# Cascade overlap in GaAs: hit number and cascade area from five damage readings

## Readings and question

I take $^{28}$Si ions of 100 keV, implanted into a model GaAs target held at 80 K. The damaged fraction $d_i$ refers to a thin layer at one fixed depth. It is the part of the layer's area that is stably damaged after the nominal fluence $\Phi_i$, in ions per unit surface area. The readings are made for the exercise and rounded as data are.

| $i$ | $\Phi_i$ (cm$^{-2}$) | $d_i$ |
|---|---|---|
| 1 | 5 × 10¹² | 0.04 |
| 2 | 10¹³ | 0.12 |
| 3 | 2 × 10¹³ | 0.35 |
| 4 | 3 × 10¹³ | 0.53 |
| 5 | 5 × 10¹³ | 0.80 |

The error statement, also made for the exercise, has three independent parts:

- each reading has an independent Gaussian error of standard deviation $\sigma=$ 0.01, rounding included;
- all readings share an unknown zero offset $b$ of standard deviation 0.005;
- all fluences share an unknown relative calibration error $\eta$ of standard deviation 2 %.

I want two parameters: the number of cascade hits that a place needs before it is stably damaged, written $m+1$, and the area $A$ that one cascade covers in the layer. The candidates I admit are $m=0,1,2,3$.

## Counting hits

My premises are these. Ions arrive independently and uniformly over the surface. A cascade marks a footprint in the layer, and $A$ is the mean footprint area left after the cascade's own prompt recovery. A place keeps the memory of earlier hits until the next one comes, and it stays damaged once it has received $m+1$ hits. The layer is wide enough for its damaged fraction to equal the mean value.

Let $p_k$ be the probability that a given place has been hit $k$ times. During a small fluence step $d\Phi$ a new footprint covers the place with probability $A\,d\Phi$, whatever happened before. The shape of the footprint drops out, because the arrival point is uniform. If the area varies from ion to ion, averaging over the ions leaves the mean area. Hence, with $x=A\Phi$,

$$\frac{dp_0}{dx}=-p_0,\qquad \frac{dp_k}{dx}=p_{k-1}-p_k\quad(k\ge1),$$

with $p_0(0)=1$ and the other $p_k(0)=0$. Writing $p_k=e^{-x}q_k$ gives $q_0=1$ and $dq_k/dx=q_{k-1}$. Repeated integration from zero gives $q_k=x^k/k!$, so the hits follow a Poisson distribution:

$$p_k=\frac{x^k}{k!}e^{-x}.$$

A place is undamaged while it has at most $m$ hits. The damaged fraction is therefore

$$f_m(x)=1-e^{-x}\sum_{k=0}^{m}\frac{x^k}{k!},\qquad x=A\Phi .$$

Time does not occur in these equations. Under the premise of kept memory, the fraction depends on fluence and not on ion flux.

## Forms for the inversion

Differentiating the sum, neighbouring terms cancel and one remains:

$$f_m'(x)=\frac{x^m e^{-x}}{m!},\qquad f_m(x)=\int_0^x\frac{t^m e^{-t}}{m!}\,dt .$$

The derivative is positive for $x>0$, and $f_m$ runs from 0 to 1. Each reading between 0 and 1 thus gives one value of $x$ for each candidate $m$.

Expanding $e^{-t}=1-t+\dots$ under the integral gives the start of the curve:

$$f_m(x)=\frac{x^{m+1}}{(m+1)!}\left[1-\frac{m+1}{m+2}\,x+\dots\right].$$

The initial power of the fluence is $m+1$. At finite fluence the logarithmic slope is

$$\frac{d\ln f_m}{d\ln\Phi}=\frac{x^{m+1}e^{-x}}{m!\,f_m(x)} .$$

Inside the integral $e^{-t}>e^{-x}$ for $0<t<x$, so $f_m>x^{m+1}e^{-x}/(m+1)!$. It follows that the slope is smaller than $m+1$ at every $x>0$. A slope measured between two fluences is an average of local slopes over $\ln\Phi$, and it obeys the same bound.

## First look: the slope at low fluence

The two lowest readings give

$$n=\frac{\ln(d_2/d_1)}{\ln(\Phi_2/\Phi_1)} .$$

Its value is 1.58. For independent errors the first-order standard deviation is

$$\sigma_n=\frac{\sigma}{\ln(\Phi_2/\Phi_1)}\sqrt{\frac1{d_1^2}+\frac1{d_2^2}},$$

which is 0.38. Error-free readings with this slope would need $m+1>n$ and would exclude $m=0$. With the errors, the slope lies less than two standard deviations above 1. I can't settle $m$ from this pair, so I use the whole curve.

## Inverting each reading with each candidate

For each $m$ I solve $f_m(x_i)=d_i$ and form the apparent area $A_i=x_i/\Phi_i$. If $m$ is right, the five areas agree within their errors. If it is wrong, they drift. The start of the curve shows the direction of the drift. Let the true index be $m_0$. To leading order $d\propto\Phi^{m_0+1}$, while inversion with $m$ gives $x\propto d^{1/(m+1)}$. Thus

$$A_i\propto\Phi_i^{\,(m_0+1)/(m+1)-1}.$$

The apparent area rises with fluence when $m$ is too small, and falls when $m$ is too large.

Apparent areas in nm$^2$:

| $i$ | $m=0$ | $m=1$ | $m=2$ | $m=3$ |
|---|---|---|---|---|
| 1 | 0.816 | 6.27 | 14.9 | 25.4 |
| 2 | 1.28 | 5.94 | 12.0 | 18.7 |
| 3 | 2.15 | 6.18 | 10.5 | 14.9 |
| 4 | 2.52 | 5.92 | 9.33 | 12.7 |
| 5 | 3.22 | 5.99 | 8.56 | 11.0 |

The column $m=0$ rises from each line to the next. The columns $m=2$ and $m=3$ fall from each line to the next. The column $m=1$ does neither. To judge its scatter I need the error of each entry.

## How the error of one reading enters

I define the sensitivity of the fraction to a relative change of area:

$$g_m(x)=\frac{\partial f_m(A\Phi)}{\partial\ln A}=x f_m'(x)=\frac{x^{m+1}e^{-x}}{m!}.$$

Since $A$ and $\Phi$ enter as a product, a relative change of fluence has the same sensitivity. For a reading error $\delta d$ and a fluence error $\delta\Phi$ (true minus nominal), first order gives

$$\frac{\delta A}{A}=\frac{\delta d}{g_m(x)}-\frac{\delta\Phi}{\Phi}.$$

At small $x$ the first term grows as $x^{-(m+1)}$. At large $x$ it grows as $e^x/x^{m+1}$. Between the two, $d\ln g_m/d\ln x=m+1-x$ vanishes at $x=m+1$, where the area is best determined for a given $\sigma$.

For $m=1$ the random relative errors of the five apparent areas are, in order of fluence, 14 %, 5.1 %, 2.3 %, 1.9 % and 2.2 %. The lowest fluence gives the weakest statement about $A$.

The leading term alone would bring a further error at this point. With $m=1$ it gives $A\approx\sqrt{2d_1}/\Phi_1$, which is 5.66 nm$^2$, whereas the full inversion gives 6.27 nm$^2$. The sign follows from the integral: $e^{-t}<1$ makes the leading term larger than $f_m$, so a smaller $x$ suffices to reach the reading. I keep the full law for all points.

## All readings together

For each candidate I minimise

$$Q_m(A)=\frac1{\sigma^2}\sum_{i=1}^{5}\bigl[d_i-f_m(A\Phi_i)\bigr]^2 .$$

The condition for the minimum follows by differentiation with respect to $\ln A$:

$$\sum_i g_i\,\bigl[d_i-f_m(A\Phi_i)\bigr]=0,\qquad g_i=g_m(A\Phi_i).$$

The four fits give:

| $m$ | best $A$ (nm$^2$) | smallest $Q_m$ |
|---|---|---|
| 0 | 2.44 | 254 |
| 1 | 6.01 | 2.23 |
| 2 | 9.54 | 89.1 |
| 3 | 13.1 | 226 |

The value for $m=1$ is less than a tenth of each of the others.

The five readings are compared with the four fitted curves $f_m(A\Phi)$, where $A$ is held at its best value for each candidate: 2.44 nm$^2$, 6.01 nm$^2$, 9.54 nm$^2$ and 13.1 nm$^2$ for $m=0$ to 3. Only the curve for $m=1$ stays close to all five readings. The curve for $m=0$ runs too high at the three lowest fluences and too low at the highest, while those for $m=2$ and $m=3$ miss in the opposite sense.

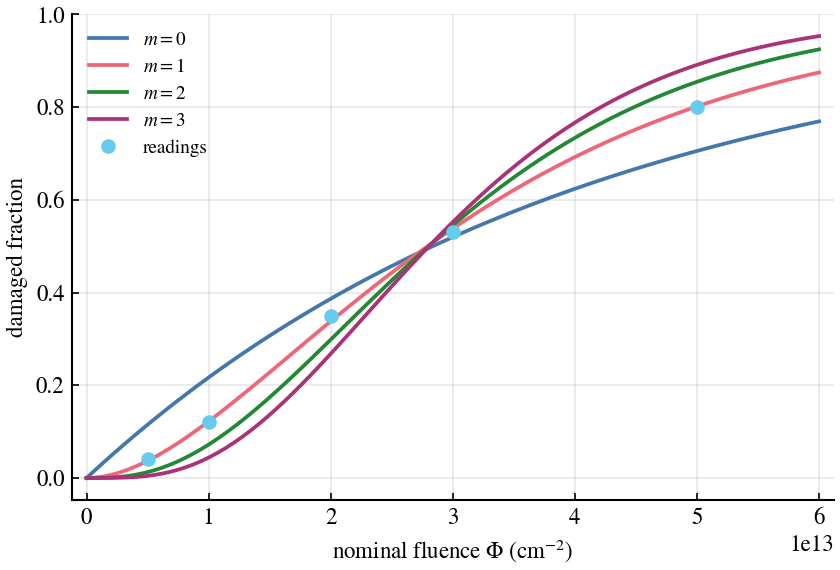

I also ask whether $Q_1$ has an acceptable size by itself. With five independent Gaussian errors, one fitted parameter and the model linearised about its minimum, the smallest $Q$ follows the chi-square distribution with four degrees of freedom. Its density is $Qe^{-Q/2}/4$. Integration from $Q$ to infinity gives the probability of a value at least as large:

$$P(Q)=\left(1+\frac Q2\right)e^{-Q/2}.$$

For $m=1$ this is 0.69, so the scatter agrees with the stated $\sigma$. For $m=2$, the next best candidate, the same formula gives 2.0 × 10⁻¹⁸. Among the admitted candidates I therefore take $m=1$: **two hits make stable damage**. Each of the five apparent areas in that column lies within two of its own standard deviations of the fitted area.

## Error of the fitted area

I now shift the readings by small amounts $\delta_i$ and ask how the minimum moves. Varying the minimum condition gives

$$\sum_i g_i\bigl(\delta_i-g_i\,\delta\ln A\bigr)=0 .$$

Here I dropped the term in which the change of $g_i$ multiplies a residual. That product is of second order in the data errors. The result is

$$\delta\ln A=\frac{\sum_i g_i\delta_i}{\sum_i g_i^2}.$$

The three parts of the error statement follow from this one formula and from the product $A\Phi$.

**Random errors.** Independent $\delta_i$ of standard deviation $\sigma$ add in quadrature:

$$\left(\frac{\delta A}{A}\right)_{\rm random}=\frac{\sigma}{\sqrt{\sum_i g_i^2}} .$$

This amounts to 1.18 %.

**Common offset.** If all readings are too high by $b$, then $\delta_i=b$ and

$$\left(\frac{\delta A}{A}\right)_{\rm offset}=b\,\frac{\sum_i g_i}{\sum_i g_i^2}.$$

All $g_i$ are positive, so the contributions have one sign and don't average out. One standard deviation of $b$ moves the area by 1.17 %. As a check I refitted the readings once with $b$ added and once with $b$ subtracted. Half the difference of the two values of $\ln A$ is 1.18 %.

**Fluence calibration.** Let the true fluences be $(1+\eta)\Phi_i$. The fit fixes the products $x_i$, so the area becomes $A/(1+\eta)$ and every $Q_m$ keeps its smallest value. The calibration error therefore has no influence on the choice of $m$. For one standard deviation of $\eta$ it contributes 2 % to the area, to first order.

The three parts are independent, and their quadrature sum is 2.6 %. The area is

$$A=\frac{x_i}{\Phi_i}\;\text{from the joint fit:}$$

**$A=$ 6.01 nm$^2$ with a standard uncertainty of 0.16 nm$^2$.** A disc of this area has a radius of 1.38 nm.

## Does the offset endanger the choice of $m$?

The offset adds the same amount to every reading instead of rescaling the fluences, so the argument used for the calibration doesn't cover it. I repeated all four fits with the readings raised and lowered by one standard deviation of $b$. The larger of the two minima for $m=1$ is 2.81. The smallest minimum found for any other candidate is 83.8. Two hits remain the best choice under both shifts.

## What the two parameters imply

**Places hit once.** With $m=1$, a place that has received one hit is not yet counted as damaged. The fraction of such places is $p_1=xe^{-x}$. Its derivative $(1-x)e^{-x}$ vanishes at $x=1$, so this latent fraction peaks at $\Phi=1/A$, here 1.66 × 10¹³ cm$^{-2}$. There it equals $1/e$, or 0.368, while the damaged fraction is $1-2/e$, or 0.264. The premise that no recovery occurs between hits concerns these singly hit places.

**A target fraction on the same implanter.** Suppose I want a damaged fraction of 0.95. Solving $f_1(x_T)=$ 0.95 gives $x_T=$ 4.74, and the nominal fluence to set is $\Phi_T=x_T/A$, or 7.89 × 10¹³ cm$^{-2}$. If the same calibration error $\eta$ affects the old and the new implants, it cancels: the inferred area contains the factor $1/(1+\eta)$, and the true new fluence contains $1+\eta$. The relative uncertainty of the nominal setting then comes from the random and offset parts, and is 1.7 %. If the target fluence has to be stated in true ions per area, the calibration part returns and the uncertainty is 2.6 %.

**The best place for a sixth reading.** A further reading with the same $\sigma$ adds $g_1(x)^2$ to $\sum_i g_i^2$. The gain is largest at $x=m+1=2$, thus at $\Phi=2/A$, here 3.33 × 10¹³ cm$^{-2}$. It would lower the random part from 1.18 % to 0.994 %. The calibration part would stay as it is, because a further reading on the same fluence scale carries the same $\eta$.

## Result of the inversion

For this made-up data set the damaged fraction follows

$$f(\Phi)=1-(1+A\Phi)\,e^{-A\Phi},$$

with $A=$ 6.01 nm$^2$ and a relative standard uncertainty of 2.6 %. The hit number rests on the shape of the curve, which a common fluence scale leaves unchanged. The area rests on that scale and takes over its error in full.